\section*{Tracer correlation factors in a random alloy, step by step}

\textbf{Premises and notation.} Atoms of several species occupy an fcc lattice at random, with site fractions $c_i$ and $\sum_i c_i=1$. The vacancy fraction $c_v$ tends to zero. A vacancy exchanges with a given neighbouring atom of species $i$ at the rate $w_i$, whatever the other neighbours are. The correlation factor $f_i$ is the mean square displacement of a tracer of species $i$ after many jumps, divided by that of an uncorrelated walk with equally many jumps. Cover each solution until you have answered its \emph{Predict} line.

\subsection*{Problem 1. From a mean cosine to a correlation factor}

After a tracer jump along the unit vector $\mathbf n_k$, let the mean direction of the next jump be $t\,\mathbf n_k$ with $|t|<1$, independent of earlier jumps. (a) Find $f$. (b) The vacancy now sits behind the tracer. Let it reverse the jump at rate $w_i$ or escape at an effective rate $H$, after which the next jump has zero mean direction. Find $f_i$.

\emph{Predict:} does a tendency to jump back make $f$ larger or smaller than 1?

\textbf{Solution.} (a) Applying the premise $m$ times gives $\langle\mathbf n_k\cdot\mathbf n_{k+m}\rangle=t^m$. In the squared displacement each pair of jumps appears twice, so for many jumps
\begin{equation}
f=1+2\sum_{m=1}^{\infty}t^m=\frac{1+t}{1-t}.
\end{equation}
Jumping back means $t<0$, hence $f<1$.

(b) Reversal has probability $w_i/(w_i+H)$ and cosine $-1$, so $t_i=-w_i/(w_i+H)$ and
\begin{equation}
f_i=\frac{1-\dfrac{w_i}{w_i+H}}{1+\dfrac{w_i}{w_i+H}}=\frac{H}{2w_i+H}.
\end{equation}
Manning's premise for the alloy is that the averaged surroundings supply one $H$ for all species. What remains is to find $H$.

\subsection*{Problem 2. The pure crystal as a reference}

Let all rates equal $w$. Calculate $f_0$, the correlation factor of the pure fcc crystal, and the number $M_0=H/w$.

\emph{Predict:} the vacancy can wander before it meets the tracer again. Which sum over its paths do you need?

\textbf{Solution.} Measure lengths in half cube edges. The twelve neighbour vectors $\mathbf j$ are then the permutations of $(\pm1,\pm1,0)$. Put the tracer at the origin and the vacancy at $\mathbf s$, the site the tracer has just left. You need the expected number of visits to each neighbour site $\mathbf j$ before the vacancy steps onto the origin. Each such visit leads to a tracer jump towards $\mathbf j$ with probability $1/12$.

Let $G(\mathbf r)$ be the expected number of visits of a free walk to a site at displacement $\mathbf r$ from its start. Removing the visits made after reaching the origin leaves
\begin{equation}
G(\mathbf s-\mathbf j)-\frac{G(\mathbf s)\,G(\mathbf j)}{G(\mathbf 0)} .
\end{equation}
The second term is equal for all $\mathbf j$ and cancels in the sum over directions. A vacancy that never returns is replaced by one arriving from a random direction, which adds nothing to the mean. Since the previous jump pointed along $-\mathbf s$ and $|\mathbf s||\mathbf j|=2$,
\begin{equation}
t=-\frac1{12}\sum_{\mathbf j}\frac{\mathbf s\cdot\mathbf j}{2}\,G(\mathbf s-\mathbf j).
\end{equation}
With $\mathbf k=(x,y,z)$ and $\langle\cdot\rangle$ the average over each component from $-\pi$ to $\pi$,
\begin{equation}
G(\mathbf r)=\left\langle\frac{\cos\mathbf k\cdot\mathbf r}{1-\lambda}\right\rangle,\qquad
\lambda=\frac{\cos x\cos y+\cos y\cos z+\cos z\cos x}{3}.
\end{equation}
Now average over the twelve equivalent $\mathbf s$. The products of cosines cancel, and the products of sines combine into the square of $\mathbf V=\sum_{\mathbf j}\mathbf j\sin(\mathbf k\cdot\mathbf j)$, whose first component is $V_x=4\sin x(\cos y+\cos z)$. The three components contribute equally, so
\begin{equation}
t=-\frac16\left\langle\frac{\sin^2x\,(\cos y+\cos z)^2}{1-\lambda}\right\rangle .
\end{equation}

\emph{Predict:} one of the three averages can be done by hand. Which substitution exposes it?

Set $A=3-\cos y\cos z$ and $B=\cos y+\cos z$, so that $1-\lambda=(A-B\cos x)/3$. Then
\begin{equation}
\frac{B^2\sin^2x}{A-B\cos x}=A+B\cos x-\frac{A^2-B^2}{A-B\cos x}.
\end{equation}
The average of $1/(A-B\cos x)$ over $x$ is $1/\sqrt{A^2-B^2}$, and the average of $A$ over $y$ and $z$ is 3. Therefore
\begin{equation}
t=-\frac{3-J}{2},\qquad J=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\sqrt{A^2-B^2}\;dy\,dz,
\end{equation}
where $A^2-B^2=[4-(1+\cos y)(1+\cos z)]\,[4-(1-\cos y)(1-\cos z)]$. Numerical integration gives $J=$ 2.7546. With Problem 1,
\begin{equation}
f_0=\frac{J-1}{5-J},\qquad M_0=\frac{2f_0}{1-f_0}.
\end{equation}
The second relation is $f_0=H/(2w+H)$ solved for $H/w$. The values are $f_0=$ 0.7815 and $M_0=$ 7.151.

\subsection*{Problem 3. The condition that fixes $H$}

Replace the alloy's surroundings by a uniform crystal with one effective rate $w_e$, so that $H=M_0w_e$. Choose $w_e$ such that the composition average of the tracer diffusivities equals the tracer diffusivity of this uniform crystal. Reduce the condition to one on the $f_i$.

\emph{Predict:} the condition contains all the rates. Will they survive in the final sum?

\textbf{Solution.} A tracer of species $i$ jumps at the total rate $12c_vw_i$ over the distance $d$. Hence
\begin{equation}
D_i=\frac{d^2}{6}\,12c_vw_if_i=2d^2c_v\,w_if_i .
\end{equation}
The common prefactor cancels, and the condition reads
\begin{equation}
\sum_i c_iw_if_i=w_ef_0=\frac{f_0H}{M_0}=\frac{H}{2}(1-f_0).
\end{equation}
Problem 1 gives $1-f_i=2w_i/(2w_i+H)$, and so
\begin{equation}
w_if_i=\frac{H}{2}(1-f_i).
\end{equation}
Insert this on the left and divide by $H/2$, with $H>0$. The rates drop out of the sum:
\begin{equation}
\boxed{\;f_i=\frac{H}{2w_i+H},\qquad \sum_i c_if_i=f_0\;}
\end{equation}
If all $w_i$ are positive, $\sum_ic_if_i$ rises steadily from 0 to 1 as $H$ grows from zero to infinity. Since $0<f_0<1$, there is one positive solution $H$.

Dividing $w_if_i=\frac H2(1-f_i)$ by the condition above also yields
\begin{equation}
f_i=1-(1-f_0)\frac{D_i}{\bar D},\qquad \bar D=\sum_jc_jD_j .
\end{equation}
Within the model, the tracer diffusivities thus determine the correlation factors directly.

\subsection*{Problem 4. One species stands still}

In a binary alloy let $w_A=0$ and $w_B>0$. Find $f_B$ and $H$, and the composition at which they vanish.

\emph{Predict:} does $f_B$ reach zero at $c_B=0$, or earlier?

\textbf{Solution.} For $H>0$ the formula gives $f_A=1$, understood as the limit $w_A\to0$. The sum rule becomes $c_A+c_Bf_B=f_0$, so
\begin{equation}
f_B=\frac{f_0-c_A}{c_B}=1-\frac{1-f_0}{c_B}.
\end{equation}
Solving $f_B=H/(2w_B+H)$ for $H$ gives
\begin{equation}
H=\frac{2w_Bf_B}{1-f_B}=2w_B\,\frac{c_B-(1-f_0)}{1-f_0}.
\end{equation}
Both vanish earlier, at $c_B=1-f_0=$ 0.2185. Below this fraction no positive $H$ satisfies the sum rule with $w_A=0$.

\subsection*{Problem 5. An equiatomic CoCrFeMnNi layer}

An equiatomic CoCrFeMnNi layer separates a metal line from its dielectric. Treat it as a random fcc alloy with $c_i=1/5$. The relative exchange rates in the second column of the table are assumed model parameters, in units of the Ni rate. (a) Find $H$, the correlation factors and the relative tracer diffusivities. (b) Now let four species share a slow rate $w_s$ while the fifth has the rate $w_f$, and let $w_f/w_s\to\infty$. How much faster than the others does the fifth diffuse?

\emph{Predict for (a):} is the spread of the diffusivities wider or narrower than that of the rates?

\textbf{Solution.} (a) The sum rule is one equation for $H$:
\begin{equation}
\frac15\sum_{i=1}^{5}\frac{H}{2w_i+H}=f_0 .
\end{equation}
Its positive root is $H=$ 16.1 in units of the Ni rate. Inserting it gives

\begin{center}
\begin{tabular}{lccc}
Species & $w_i/w_{\mathrm{Ni}}$ (assumed) & $f_i$ & $D_i/\bar D$\\ \hline
Co & 1.2 & 0.870 & 0.593\\
Cr & 3.0 & 0.729 & 1.24\\
Fe & 2.0 & 0.801 & 0.910\\
Mn & 5.0 & 0.617 & 1.75\\
Ni & 1.0 & 0.890 & 0.505
\end{tabular}
\end{center}

The species with the larger rate has the smaller $f_i$, because it is more likely to jump back before the vacancy escapes. The spread therefore narrows: the assumed rate ratio of Mn to Ni is 5.0, while their diffusivity ratio in the model is 3.47.

\emph{Predict for (b):} compare $1/5$ with the threshold of Problem 4 before you calculate.

(b) The fast fraction $1/5$ lies below $1-f_0$. With $w_s=0$ there would be no positive $H$, so $H$ must scale with the slow rate. Put $H=\eta w_s$ with $\eta$ finite. Then $f_f\to0$, and the sum rule leaves
\begin{equation}
\frac45\,\frac{\eta}{2+\eta}=f_0
\quad\Longrightarrow\quad
f_s=\frac{5f_0}{4},\qquad \eta=\frac{2f_0}{\frac45-f_0}.
\end{equation}
The product $w_ff_f=w_fH/(2w_f+H)$ tends to $H/2$, so the fast species' own rate disappears from its diffusivity. The ratio becomes
\begin{equation}
\frac{D_f}{D_s}\to\frac{H/2}{w_sf_s}=\frac{\frac45}{\frac45-f_0}.
\end{equation}
Its value is 43.1. However large $w_f/w_s$ becomes, the diffusivity ratio in this model approaches that finite value: the four slow species control the long-range motion of the fifth.

The rate ratio $w_f/w_s$ is varied in the plot of $D_f/D_s$, with the fraction $c_f$ of fast atoms fixed at 1/5 or 2/5 and all other atoms jumping at the rate $w_s$. For $c_f=1/5$ the curve levels off towards 43.1, whereas for $c_f=2/5$, above the threshold $1-f_0$, it keeps rising over the whole range shown.

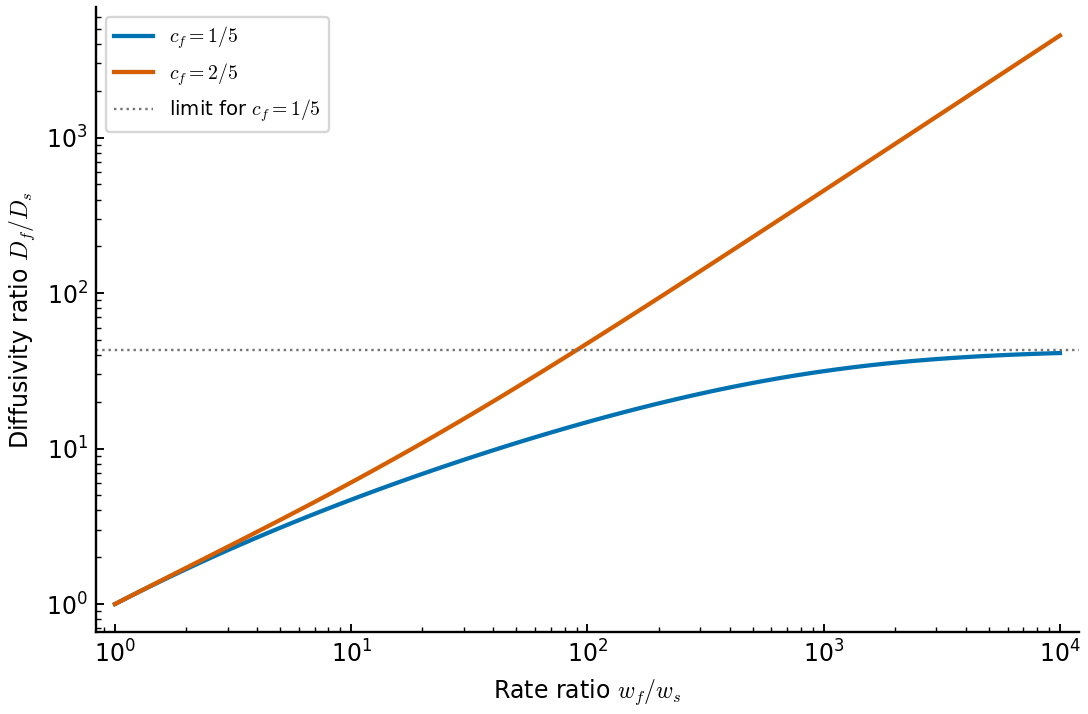

